\section*{Ligand threshold for losing the cuprous oxide field}

Copper metal, cuprous oxide and dissolved Cu(II) are three states in which a copper atom at a polished surface can end up. I want the condition under which Cu$_2$O is the most stable of the three at no electrode potential at all, and I want it in terms of the ligand in the slurry. The link between them is the reaction
\begin{equation}
\mathrm{Cu}+\mathrm{Cu^{2+}}+\mathrm{H_2O}\;\rightleftharpoons\;\mathrm{Cu_2O}+2\,\mathrm{H^+},
\label{eq:reaction}
\end{equation}
with equilibrium constant $K$.

\subsection*{Premises and conventions}

I fix the following before doing any algebra.

\begin{itemize}
\item Temperature $T$ and pressure are constant. Cu and Cu$_2$O are pure solids, and they and water have unit activity.
\item The solution is ideal. Each solute activity equals its concentration divided by the standard concentration of 1 mol/L. The symbols $H$, $C$, $L$ and $m$ below are such dimensionless ratios, and $\mathrm{pH}=-\log_{10}H$.
\item $C$ is the total dissolved Cu(II), $m$ is the free Cu$^{2+}$, and $L$ is the \emph{free} ligand in its binding form. Ligand that is bound to copper or to a proton is not part of $L$.
\item Complexation is at equilibrium. The complexes are CuL and CuL$_2$, with charges omitted, and their cumulative constants are $b_1\ge 0$ and $b_2\ge 0$, at least one of them positive.
\item The competing states of copper are the metal, Cu$_2$O and dissolved Cu(II). Dissolved Cu(I), cupric solids and hydrolysed Cu(II) are left out of the model.
\item The potential $E$ is measured against the standard hydrogen electrode. $R$ is the gas constant and $F$ the Faraday constant.
\end{itemize}

By the ``Cu$_2$O field'' I mean the set of potentials, at given $H$, $C$ and $L$, at which Cu$_2$O has the lowest free energy per copper atom.

\subsection*{Step 1: free copper from total copper}

The cumulative constants are defined by
\begin{equation}
b_1=\frac{[\mathrm{CuL}]}{mL},\qquad b_2=\frac{[\mathrm{CuL_2}]}{mL^2},
\end{equation}
where the brackets are again ratios to the standard concentration. Summing copper over the three dissolved species gives
\begin{equation}
C=m+b_1mL+b_2mL^2=mA,\qquad A=1+b_1L+b_2L^2 .
\label{eq:A}
\end{equation}
So $m=C/A$. Every term in $A$ after the first is nonnegative, hence $A\ge 1$, with $A=1$ when $L=0$.

I also need the free energy of copper that sits in a complex. At complexation equilibrium the chemical potentials obey
\begin{equation}
\mu(\mathrm{CuL}_n)=\mu(\mathrm{Cu^{2+}})+n\,\mu(\mathrm{L}),\qquad n=1,2 .
\end{equation}
Putting one mole of copper into CuL$_n$ while taking $n$ moles of L from the solution therefore costs as much as putting it into free Cu$^{2+}$. One expression, that of the free ion at concentration $m$, serves for all the dissolved Cu(II).

\subsection*{Step 2: free energy of each state}

I take the metal as zero and form one mole of copper in each of the other two states. For the dissolved state,
\begin{equation}
\mathrm{Cu}\rightarrow\mathrm{Cu^{2+}}+2e^-,\qquad
g_{\mathrm{II}}(E)=G_2^\circ+RT\ln m-2FE .
\label{eq:g2}
\end{equation}
For the oxide,
\begin{equation}
\mathrm{Cu}+\tfrac12\mathrm{H_2O}\rightarrow\tfrac12\mathrm{Cu_2O}+\mathrm{H^+}+e^-,\qquad
g_{\mathrm{I}}(E)=G_1^\circ+RT\ln H-FE .
\label{eq:g1}
\end{equation}
The terms in $E$ follow from the number of electrons released: raising the potential by $\delta E$ lowers the free energy of each mole of released electrons by $F\,\delta E$. The standard terms $G_1^\circ$ and $G_2^\circ$ refer to the standard hydrogen electrode.

These two standard terms are tied together by $K$. Twice the oxide reaction minus the dissolution reaction is
\begin{equation}
2\,\mathrm{Cu}+\mathrm{H_2O}-\mathrm{Cu}\;\rightarrow\;\mathrm{Cu_2O}+2\,\mathrm{H^+}+2e^--\mathrm{Cu^{2+}}-2e^- .
\end{equation}
The electrons cancel, and moving Cu$^{2+}$ to the left gives reaction~\eqref{eq:reaction}. Its standard free energy is therefore
\begin{equation}
2G_1^\circ-G_2^\circ=-RT\ln K .
\label{eq:K}
\end{equation}

\subsection*{Step 3: the two edges of the field}

Cu$_2$O must lie below the metal, $g_{\mathrm I}<0$. By~\eqref{eq:g1} this means
\begin{equation}
E>E_{\mathrm{lo}}=\frac{G_1^\circ+RT\ln H}{F}.
\label{eq:lo}
\end{equation}
It must also lie below dissolved copper, $g_{\mathrm I}<g_{\mathrm{II}}$. By~\eqref{eq:g2} and~\eqref{eq:g1},
\begin{equation}
E<E_{\mathrm{hi}}=\frac{G_2^\circ-G_1^\circ+RT\ln(m/H)}{F}.
\label{eq:hi}
\end{equation}
The directions of the inequalities come from the slopes. Relative to the metal, the oxide releases one electron per copper atom and gains with rising $E$. Relative to the oxide, Cu(II) releases one more electron and gains in its turn.

The field is the open interval from $E_{\mathrm{lo}}$ to $E_{\mathrm{hi}}$. I subtract the edges and write the result as $W$:
\begin{equation}
W=E_{\mathrm{hi}}-E_{\mathrm{lo}}
=\frac{G_2^\circ-2G_1^\circ+RT\ln(m/H^2)}{F}.
\end{equation}
With~\eqref{eq:K} the standard terms become $RT\ln K$, and with $m=C/A$ from Step 1,
\begin{equation}
W=\frac{RT}{F}\ln\frac{KC}{A H^2}.
\label{eq:W}
\end{equation}

\subsection*{Step 4: the threshold}

An interval of potentials exists if and only if $W>0$. I define
\begin{equation}
X=\frac{KC}{H^2},
\end{equation}
so that~\eqref{eq:W} reads $W=(RT/F)\ln(X/A)$. The three cases are
\begin{equation}
A<X:\ \text{field present};\qquad
A=X:\ \text{field closed to a point};\qquad
A>X:\ \text{field absent}.
\label{eq:threshold}
\end{equation}
At $A=X$ the edges coincide, and metal, oxide and dissolved copper have equal free energies at that one potential. For $A>X$ the two requirements~\eqref{eq:lo} and~\eqref{eq:hi} contradict each other, and no value of $E$ makes Cu$_2$O the most stable state. This is the result:
\begin{equation}
\boxed{\;1+b_1L+b_2L^2>\frac{KC}{H^2}\;}
\label{eq:result}
\end{equation}

The same statement in terms of free copper is $m<H^2/K$. The ligand acts on the oxide by holding the free Cu$^{2+}$ below the value at which reaction~\eqref{eq:reaction} is balanced.

\subsection*{A second route to the same condition}

I check the sign by looking at one well-chosen potential. Metal and dissolved Cu(II) have equal free energy where $g_{\mathrm{II}}=0$, which is at
\begin{equation}
E_{\mathrm d}=\frac{G_2^\circ+RT\ln m}{2F}=\frac{E_{\mathrm{lo}}+E_{\mathrm{hi}}}{2}.
\label{eq:Ed}
\end{equation}
The second equality follows by adding~\eqref{eq:lo} and~\eqref{eq:hi}, where $G_1^\circ$ and $\ln H$ drop out. Inserting $E_{\mathrm d}$ in~\eqref{eq:g1} and using~\eqref{eq:K} gives
\begin{equation}
g_{\mathrm I}(E_{\mathrm d})=G_1^\circ-\tfrac12G_2^\circ+RT\ln H-\tfrac12RT\ln m
=-\tfrac12RT\ln\frac{X}{A}.
\label{eq:penalty}
\end{equation}

This potential is the most favourable one for the oxide. Below $E_{\mathrm d}$ its rival is the metal, and the advantage $-g_{\mathrm I}$ rises with $E$. Above $E_{\mathrm d}$ its rival is Cu(II), and the advantage $g_{\mathrm{II}}-g_{\mathrm I}$ falls with $E$. If the oxide does not win at $E_{\mathrm d}$, it wins nowhere. By~\eqref{eq:penalty} it wins there when $A<X$, in agreement with~\eqref{eq:threshold}.

When the field is absent, $E_{\mathrm d}$ becomes the direct boundary: the metal is stable below it and dissolved Cu(II) above it.

\subsection*{Step 5: solving for the ligand}

Since $A\ge 1$, there are two situations to keep apart.

If $X<1$, then $A>X$ for every $L\ge 0$. The field is missing before any ligand is added, and there is no ligand threshold to find.

If $X>1$, the field is present at $L=0$, and $A$ increases strictly with $L$ from 1 without bound. There is then one positive threshold $L^*$, the positive root of
\begin{equation}
b_2L^2+b_1L-(X-1)=0 .
\end{equation}
I write the root with the square root in the denominator, so that it also holds for $b_2=0$:
\begin{equation}
L^*=\frac{2(X-1)}{b_1+\sqrt{b_1^2+4b_2(X-1)}} .
\label{eq:Lstar}
\end{equation}
For $b_2\to0$ with $b_1>0$ it reduces to $(X-1)/b_1$, and for $b_1=0$ it gives $\sqrt{(X-1)/b_2}$.

In the borderline case $X=1$ the field is a single point at $L=0$, and any positive $L$ removes it.

\subsection*{Step 6: from free ligand to dose}

A recipe specifies the total ligand, so I convert. Let the ligand take up one proton, with acid constant $K_a$ for HL, again with charges omitted. Then $[\mathrm{HL}]=LH/K_a$. The mean number of ligands bound per dissolved copper is
\begin{equation}
\bar n=\frac{b_1L+2b_2L^2}{A}=L\,\frac{d\ln A}{dL},
\end{equation}
and the total ligand is
\begin{equation}
L_{\mathrm{tot}}=L\left(1+\frac{H}{K_a}\right)+C\,\bar n .
\label{eq:Ltot}
\end{equation}

For a unique dose threshold, $L_{\mathrm{tot}}$ has to increase with $L$ at fixed $H$ and $C$. The first term does. For the second I differentiate:
\begin{equation}
L\frac{d\bar n}{dL}=\frac{b_1L+4b_2L^2+b_1b_2L^3}{A^2}>0\qquad(L>0).
\end{equation}
Both terms increase, so a larger dose means a larger $L$ and a larger $A$. At the threshold $C/A=H^2/K$, and~\eqref{eq:Ltot} becomes
\begin{equation}
L_{\mathrm{tot}}^*=L^*\left(1+\frac{H}{K_a}\right)+\frac{H^2}{K}\left(b_1L^*+2b_2L^{*2}\right).
\label{eq:dose}
\end{equation}
For $X>1$, the field is lost when the dose exceeds $L_{\mathrm{tot}}^*$ at constant pH and constant $C$.

\subsection*{Dependence on pH and copper}

At fixed $A$, equation~\eqref{eq:W} gives
\begin{equation}
\frac{\partial W}{\partial\,\mathrm{pH}}=2\ln10\,\frac{RT}{F},\qquad
\frac{\partial W}{\partial\log_{10}C}=\ln10\,\frac{RT}{F}.
\end{equation}
One unit of pH widens the field as much as two decades of copper. Setting $W=0$ gives the pH above which the field exists:
\begin{equation}
\mathrm{pH}^*=\tfrac12\log_{10}\frac{A}{KC}.
\label{eq:pHstar}
\end{equation}

I can also say what the omitted species would do. A further competing state of copper adds one more requirement on $E$, which can remove potentials from the field and cannot add any. A further Cu(II) complex, at fixed $C$, adds a positive term to $A$ and lowers $E_{\mathrm{hi}}$. Condition~\eqref{eq:result} therefore remains sufficient for the loss of the field when such species are included.

\subsection*{Numerical illustration: peroxide solution without ligand}

I take a peroxide solution at pH 4 and 298 K with 0.1 mM dissolved Cu(II) and no ligand. For the equilibrium constant I use a model value, assumed to be $K=$ 3 × 10⁻⁵. The numbers below belong to this model.

In the model, peroxide does not bind copper. It then enters neither $A$ nor the edges of the field. It can shift the potential $E$, but the existence of the field does not depend on where $E$ lies. With $L=0$ I have $A=1$.

The right-hand side of~\eqref{eq:result} is
\begin{equation}
X=\frac{KC}{H^2},\qquad\text{with the value }\text{0.300}.
\end{equation}
This is below 1, so $A>X$ already holds without ligand. The Cu$_2$O field is absent, and Step 5 gives no ligand threshold for this solution.

The other forms of the condition say the same:

\begin{itemize}
\item The formal width $W$ from~\eqref{eq:W} is −30.9 mV. Its negative sign means that the edges have crossed.
\item At $E_{\mathrm d}$, the potential most favourable to the oxide, equation~\eqref{eq:penalty} puts Cu$_2$O above its two rivals by 1.49 kJ per mole of copper.
\item The free copper needed to balance reaction~\eqref{eq:reaction} at this pH is $H^2/K$, or 0.333 mM, which is more than the solution contains.
\item At the given copper content, equation~\eqref{eq:pHstar} places the opening of the field at pH 4.26, above the pH of the solution.
\end{itemize}

In this model solution the metal borders directly on dissolved Cu(II). A ligand would lower the boundary $E_{\mathrm d}$ between them through $m=C/A$, but it would have no oxide field left to remove. A positive ligand threshold appears once the pH is raised above 4.26 at the same copper content, or the copper above 0.333 mM at the same pH.

The copper content needed to open the Cu$_2$O field falls by two decades per unit of pH, and a larger $A$ moves the whole threshold upwards. Each line is $C=AH^2/K$ at fixed $A$, drawn for $A=1$, 10 and 100 with the assumed $K=$ 3 × 10⁻⁵ at 298 K, and the field exists above the line. The model solution lies below even the line without ligand.

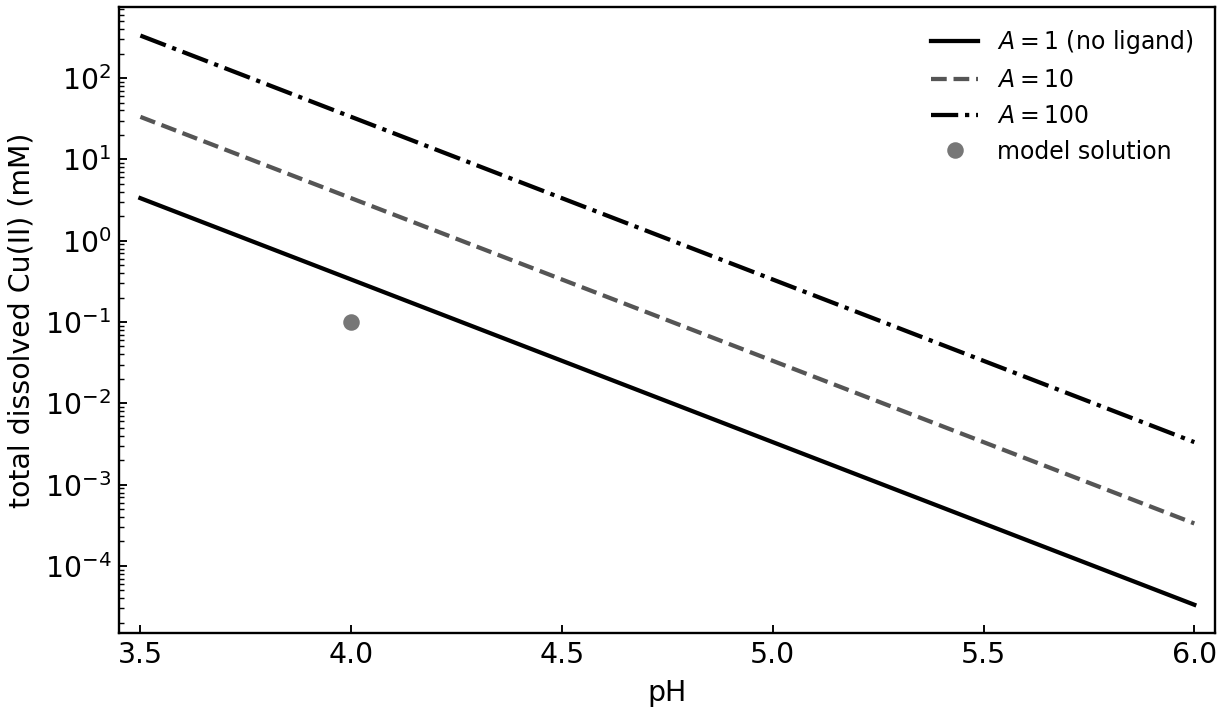

